# Opening the glide gap: a prediction for three slip paths

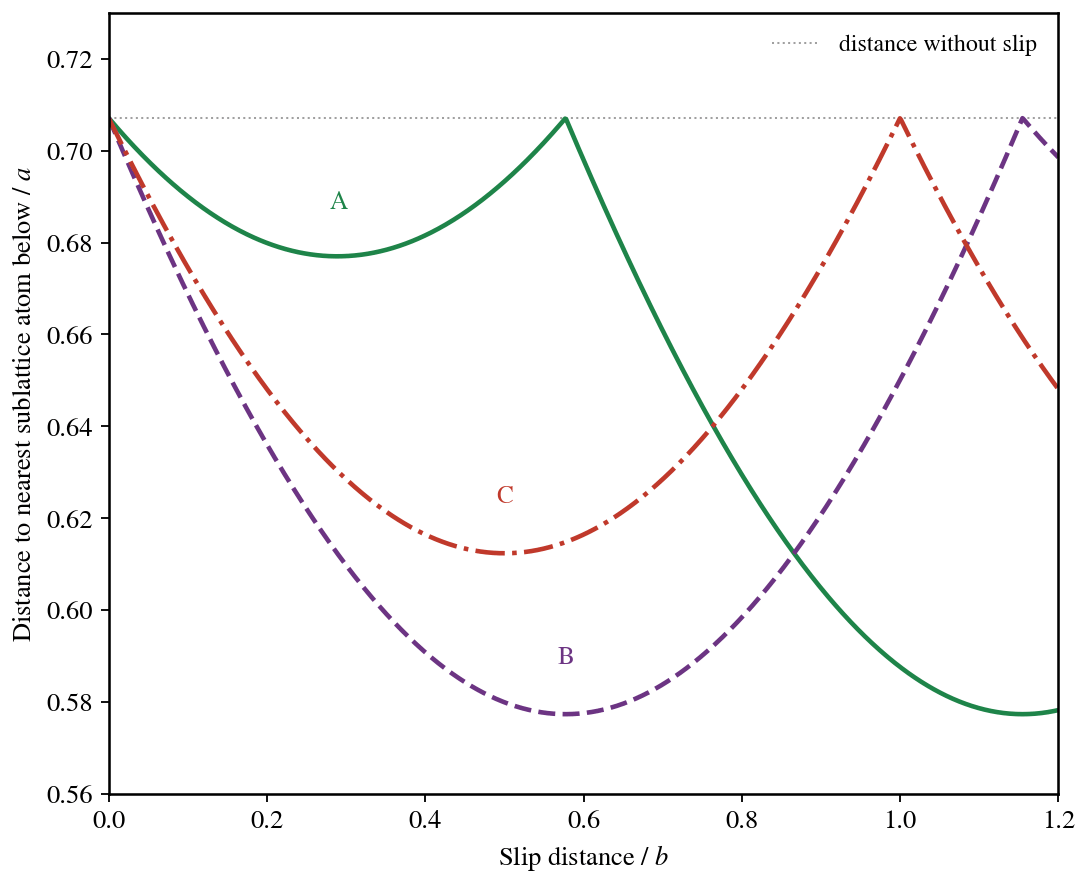

The curves come from rigid geometry. The upper half of a crystal slides over the lower half on a {111} plane, and we follow the distance $d$ from an upper atom to the nearest atom below. Only one fcc sublattice of a diamond-structure crystal such as silicon is counted. Slip is measured in units of $b$, the atomic spacing within the plane, and distance in units of the cubic lattice parameter $a$. The gap $D$ between the two facing sublattice planes stays fixed throughout. It appears on neither axis, yet it controls the height of every curve.

The change to be predicted is this: widen that gap by 10%, leave the atomic arrangement within the planes alone, and keep the original $a$ as the unit of distance. What happens to the three curves?

## Reading the gap from the curves

Every point obeys

$$d^2=D^2+\ell^2,$$

where $\ell$ is the sideways distance to the nearest lower atom. A minimum equals $D$ only if the path passes directly over an atom, so the first task is to find a path that does.

The horizontal positions of the minima settle it. Before slip, the upper atom sits over the centre of a triangle, $b/\sqrt3=0.577\,b$ sideways from each corner. A path at angle $\theta$ to the direction of its nearest corner makes its closest approach after a slip of $0.577\,b\cos\theta$. The first minimum of A, near $0.29\,b$, therefore gives $\theta=60^\circ$: this path leaves over the middle of a side. The minimum of C, at $0.50\,b$, gives $30^\circ$, the direction of a full lattice slip. The minimum of B comes only after the whole $0.577\,b$, so $\theta=0$ and the atom passes exactly over a corner.

The floor of B is therefore the hidden gap. Read it from the vertical axis and keep it as $D$. Curve A supplies a check: beyond its cusp it descends into a second valley, whose floor lies at the same height, because that path also ends up directly above an atom.

The same curve yields the ratio of the two length units. Between the start of B and its floor, $d^2$ falls by $(b/a)^2(0.577)^2$. With your value of $D$,

$$\left(\frac ba\right)^2=\frac{0.707^2-(D/a)^2}{0.577^2}\approx0.50,$$

so $b\approx0.71\,a$, as an fcc sublattice requires.

## Prediction for a gap 10% wider

Widening the gap adds the same amount, $(1.1^2-1)D^2=0.21\,D^2$, to $d^2$ at every slip on every path. The curves of $d^2$ would move up rigidly. The curves of $d$, which are the ones drawn, would not: the smaller the original distance, the larger the rise. I predict four consequences.

**The horizontal positions stay put.** Minima, cusps and crossings are fixed by $\ell$ alone. The crossing of A and B, for example, remains near $0.87\,b$. It also remains level with the floor of C, as it is now, because the sideways distance is the same at both places.

**The valleys become shallower.** The floor of B rises by a tenth of its own height, while the no-slip line rises from $0.707\,a$ to about $0.755\,a$, or less than 7%. The depth of valley B shrinks by about 8%. Its curvature at the bottom, which is proportional to $1/D$, falls by 9%.

**The first valley of A clears the old dotted line.** Its minimum moves from about $0.677\,a$ to

$$\sqrt{0.677^2+0.21\,(D/a)^2}\;a\approx0.73\,a.$$

Along this stretch, up to the cusp at $0.577\,b$, no upper atom would come closer to a lower sublattice atom than it was before slip in the original crystal. The opening needed for this is smaller than 10%. The minimum just touches the old line when $D^2$ has grown by $(0.707^2-0.677^2)a^2\approx0.042\,a^2$, about one eighth of its original value, which means a gap only 6% wider.

**B and C still dip below the old line.** The floor of C reaches only about $0.67\,a$, and that of B stays lower still. By the same sum, C would need an opening of 17% and B one of 22%. The ordering favours the route over the side, which leads to the stacking-fault position at the first cusp of A. This is a ranking by sublattice distance, not by energy: in silicon these atoms are second neighbours, and the bonds between them would have to be treated separately.

The prediction also gives a way to diagnose an altered plot. Suppose instead that both planes were stretched sideways at fixed gap, with slip still measured in the current atomic spacing and distance in the original $a$. The cusps would again rise and the horizontal positions would again stay put, but the floor of B would not move. A raised no-slip line alone cannot distinguish the two changes; the floor of B can.